# Ion-power resistance of a homogeneous rf sheath: comments on an $\mathrm{O_2^+}$ sheath at 60 MHz

**The line commented on.** In a homogeneous sheath of area $A$, driven at angular frequency $\omega$, the power given to the ions is represented by a series resistance

$$R_i=\frac{3u_B}{2\varepsilon_0\omega^2A},\qquad \tfrac12 I_1^2R_i=I_i\bar V .$$

Here $I_1$ is the amplitude of the displacement current, $I_i$ the ion current, $\bar V$ the time-mean sheath voltage and $u_B=\sqrt{k_BT_e/M}$ the Bohm speed. The resistance belongs to one sheath; two equal sheaths in series have $2R_i$.

**The problem.** Four runs differ in drive level. The area is 200 cm² and the ion mass 32 amu. The values below are made for this exercise and rounded like the output of a sheath calculation. $P_i$ is the mean power given to the ions in one sheath.

| Run | $I_1$ (A) | $P_i$ (W) | $\bar V$ (V) |
|---|---|---|---|
| 1 | 10.0 | 9.1 | 31 |
| 2 | 15.0 | 19.9 | 46 |
| 3 | 20.0 | 36.2 | 75 |
| 4 | 25.0 | 55.4 | 83 |

The relative standard errors are $\sigma_I=$ 1 %, $\sigma_P=$ 3 % and $\sigma_V=$ 2 %, independent between quantities and runs. The area has a relative standard error $\sigma_A=$ 1 %, common to all runs. The frequency and the ion mass are taken as exact. Wanted are the electron temperature, taken as common to the four runs, and the plasma density in each run.

## Comments on the derivation

**1. On "homogeneous".** The premises are these:

- The ion density $n$ is uniform and constant in time. Electrons and $\mathrm{O_2^+}$ are the only charge carriers.
- Electrons fill the plasma up to a sharp edge at distance $s(t)$ from the electrode. Between electrode and edge there are none, apart from a brief pulse treated in comment 4.
- The ion current $I_i=enu_BA$ is uniform across the sheath and constant in time.
- The edge moves sinusoidally and touches the electrode once per cycle.

Let $x$ be the distance from the electrode and $E$ the field component directed towards it. Gauss's law gives $\partial E/\partial x=-en/\varepsilon_0$. With $E=0$ at the edge,

$$E=\frac{en}{\varepsilon_0}(s-x),\qquad V=\int_0^sE\,dx=\frac{en\,s^2}{2\varepsilon_0}.$$

$V$ is the potential of the plasma relative to the electrode.

**2. On the factor 3.** Count current as positive towards the electrode. The displacement current is

$$I_d=\varepsilon_0A\frac{\partial E}{\partial t}=enA\frac{ds}{dt}.$$

For $I_d=I_1\cos\omega t$ and a minimum width of zero, integration gives

$$s=s_0(1+\sin\omega t),\qquad s_0=\frac{I_1}{en\omega A}.$$

The mean of $(1+\sin\omega t)^2$ is $1+\tfrac12=\tfrac32$. The oscillating part thus adds half as much again to the square of the mean width, and

$$\bar V=\frac{3en\,s_0^2}{4\varepsilon_0}=\frac{3I_1^2}{4en\varepsilon_0\omega^2A^2}.$$

Multiplication by $I_i=enu_BA$ removes $en$ and one factor $A$:

$$P_i=I_i\bar V=\frac{3u_BI_1^2}{4\varepsilon_0\omega^2A}.$$

Setting this equal to $\tfrac12I_1^2R_i$ gives the stated resistance.

**3. On "power given to the ions".** The field does work on the ion current at the rate $\int_0^sI_iE\,dx=I_iV(t)$, because $I_i$ does not depend on $x$. Its time mean is $I_i\bar V$, or $e\bar V$ per ion.

This is a statement about work, not about trajectories. Uniform $n$ together with uniform $I_i$ fixes the drift speed at $u_B$ throughout the sheath, whereas a freely falling ion would speed up. The uniform density is therefore a prescribed profile, and free fall is not among the premises.

**4. On where the power enters.** The displacement current delivers no mean power, since

$$I_dV=\frac{d}{dt}\left(\frac{e^2n^2A\,s^3}{6\varepsilon_0}\right)$$

is the derivative of a periodic function. The power enters through conduction. For zero mean current to the electrode, electrons must carry away the charge that the ions bring. Let them do so in a short pulse at $s=0$. The total current is then $I_d+I_i-I_e$, where the mean of $I_e$ equals $I_i$. The pulse arrives at $V=0$ and exchanges no energy with the field. The mean of total current times voltage is therefore $I_i\bar V$, which is the ion power.

**5. On "resistance".** $R_i$ reproduces the total power, summed over harmonics. To see the difference from a resistance at the drive frequency, put $\theta=\omega t$ and $V_0=en\,s_0^2/\varepsilon_0$. The voltage is

$$V=V_0\left(\tfrac34+\sin\theta-\tfrac14\cos2\theta\right).$$

In the limit of a short pulse at $\theta=3\pi/2$, the conduction current $I_i-I_e$ has the components $2I_i\sin\theta$ and $2I_i\cos2\theta$ at the first two harmonics. Their mean powers are $I_iV_0$ and $-\tfrac14I_iV_0$, and the sum is $\tfrac34I_iV_0=I_i\bar V$. The second harmonic returns a quarter of the power that the fundamental brings in.

A resistance defined by the fundamental power alone, with the same $I_1$, would be $2u_B/(\varepsilon_0\omega^2A)$, larger than $R_i$ by the factor $4/3$. Since the tabulated $P_i$ is the total ion power, $R_i$ is the quantity to use here.

**6. On "independent of density and current".** At fixed $I_1$, a denser plasma has a thinner sheath: $s_0\propto1/n$ and $\bar V\propto1/n$. The ion current grows as $n$, so the product stays the same. At fixed $n$, $\bar V\propto I_1^2$ and the ion current is constant, so $P_i/I_1^2$ stays the same. Both statements require a fixed $u_B$, hence a fixed $T_e$ for a given ion.

## Comments on the inversion

**7. Which datum fixes which parameter.** The ratio of power to squared current contains $u_B$ but not $n$. The ratio of squared current to voltage contains $n$ but not $u_B$. For run $j$,

$$R_j=\frac{2P_j}{I_{1j}^2},\qquad n_j=\frac{3I_{1j}^2}{4e\varepsilon_0\omega^2A^2\bar V_j},\qquad s_{0j}=\frac{4\varepsilon_0\omega A\bar V_j}{3I_{1j}}.$$

The last formula follows when $n_j$ is inserted into $s_0=I_1/(en\omega A)$.

| Run | $R_j$ (Ω) | $n_j$ (m⁻³) | $s_{0j}$ (mm) |
|---|---|---|---|
| 1 | 0.182 | 3.00 × 10¹⁶ | 0.276 |
| 2 | 0.177 | 4.55 × 10¹⁶ | 0.273 |
| 3 | 0.181 | 4.96 × 10¹⁶ | 0.334 |
| 4 | 0.177 | 7.00 × 10¹⁶ | 0.296 |

**8. Combining the runs.** The four $R_j$ have equal relative errors, so their logarithms receive equal weight. This gives the geometric mean

$$\bar R=(R_1R_2R_3R_4)^{1/4},$$

which is 0.179 Ω. Solving the resistance formula for the speed, and the Bohm relation for the temperature, gives

$$u_B=\frac{2\varepsilon_0\omega^2A\bar R}{3},\qquad k_BT_e=Mu_B^2 .$$

The results are $u_B=$ 3010 m/s and $k_BT_e=$ 3.00 eV.

The curves of ion power steepen with current, as $P_i\propto I_1^2$ requires, and the four runs lie close to the one for the inferred temperature. The other two curves are for $k_BT_e=$ 2 eV and 4 eV; all three give $P_i$ in one sheath against $I_1$ at 60 MHz, with an area of 200 cm² and an ion mass of 32 amu.

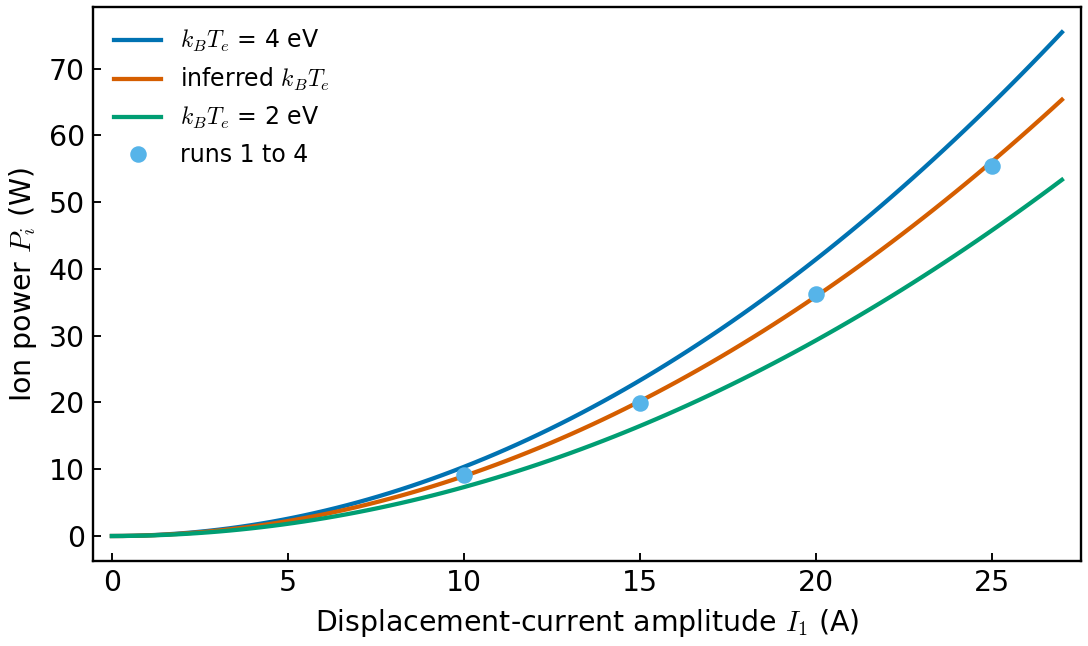

**9. Errors of speed and temperature.** To first order, a small relative error is an error of the logarithm. From $\ln R_j=\ln2+\ln P_j-2\ln I_{1j}$,

$$\sigma_R^2=\sigma_P^2+4\sigma_I^2 ,$$

so each $R_j$ has a relative error of 3.6 %. Averaging four independent logarithms divides this variance by 4. The area error is shared and does not average out:

$$\sigma_u^2=\tfrac14(\sigma_P^2+4\sigma_I^2)+\sigma_A^2,\qquad \sigma_T=2\sigma_u .$$

The factor 2 comes from $T_e\propto u_B^2$. The relative errors are 2.1 % for $u_B$ and 4.1 % for $T_e$, hence

$k_BT_e=$ 3.00 ± 0.12 eV.

With ever more runs of the same kind, $\sigma_T$ would tend to $2\sigma_A$, which is 2 %.

**10. Errors of density and flux.** The density formula gives

$$\sigma_n^2=4\sigma_I^2+\sigma_V^2+4\sigma_A^2 ,$$

or 3.5 % in each run. Now let $u_j$ be the speed inferred from run $j$ alone. Its error is correlated with that of $n_j$: too large a current reading raises $n_j$ and lowers $u_j$, and too large an area does the reverse. The covariance of the logarithms is

$$\mathrm{cov}(\ln u_j,\ln n_j)=-4\sigma_I^2-2\sigma_A^2 .$$

In the ion flux the current cancels:

$$\Gamma_j=n_ju_j=\frac{P_j}{eA\bar V_j},\qquad \sigma_\Gamma^2=\sigma_P^2+\sigma_V^2+\sigma_A^2 .$$

The flux error is 3.7 %. Adding the variances of $u_j$ and $n_j$ as if they were independent would give 5.1 %.

**11. Do the data support a common resistance?** From run 1 to run 4 the inferred density rises by a factor 2.33, while $R_4/R_1$ is 0.974. The scatter of all four values is measured by

$$\chi^2=\frac{1}{\sigma_R^2}\sum_{j=1}^4\left(\ln\frac{R_j}{\bar R}\right)^2 ,$$

which is 0.48. For independent errors of the stated size its expected value is 3, the number of runs less the one fitted mean. The scatter is below that expectation, so these data give no reason to let $R_i$ vary with density or current. The area does not enter this test, because $R_j$ is formed without it.

**12. What if the current reading is the total fundamental?** By comment 5 the fundamental of the total current is $I_1\cos\theta+2I_i\sin\theta$, with amplitude $I_f=\sqrt{I_1^2+4I_i^2}$. If the table listed $I_f$, the inversion would first need

$$I_1^2=I_f^2-4\left(\frac{P_i}{\bar V}\right)^2 .$$

For run 1 this would raise $R_1$ by 0.35 %, which is less than its standard error.

**13. What the data cannot separate.** Suppose the ion flux were $hnu_B$ with a constant factor $h$. Then $P_i$ and $R_i$ would acquire the factor $h$, while the relation between $I_1$, $\bar V$ and $n$ would stay the same. The data would fix the product $hu_B$, and the inversion with $h=1$ would return an apparent temperature

$$T_{\rm app}=h^2T_e .$$

More runs of the same three quantities leave this ambiguity in place, because $h$ and $T_e$ enter the model through $h\sqrt{T_e}$. The temperature found above therefore rests on the premise $h=1$; the densities $n_j$ do not.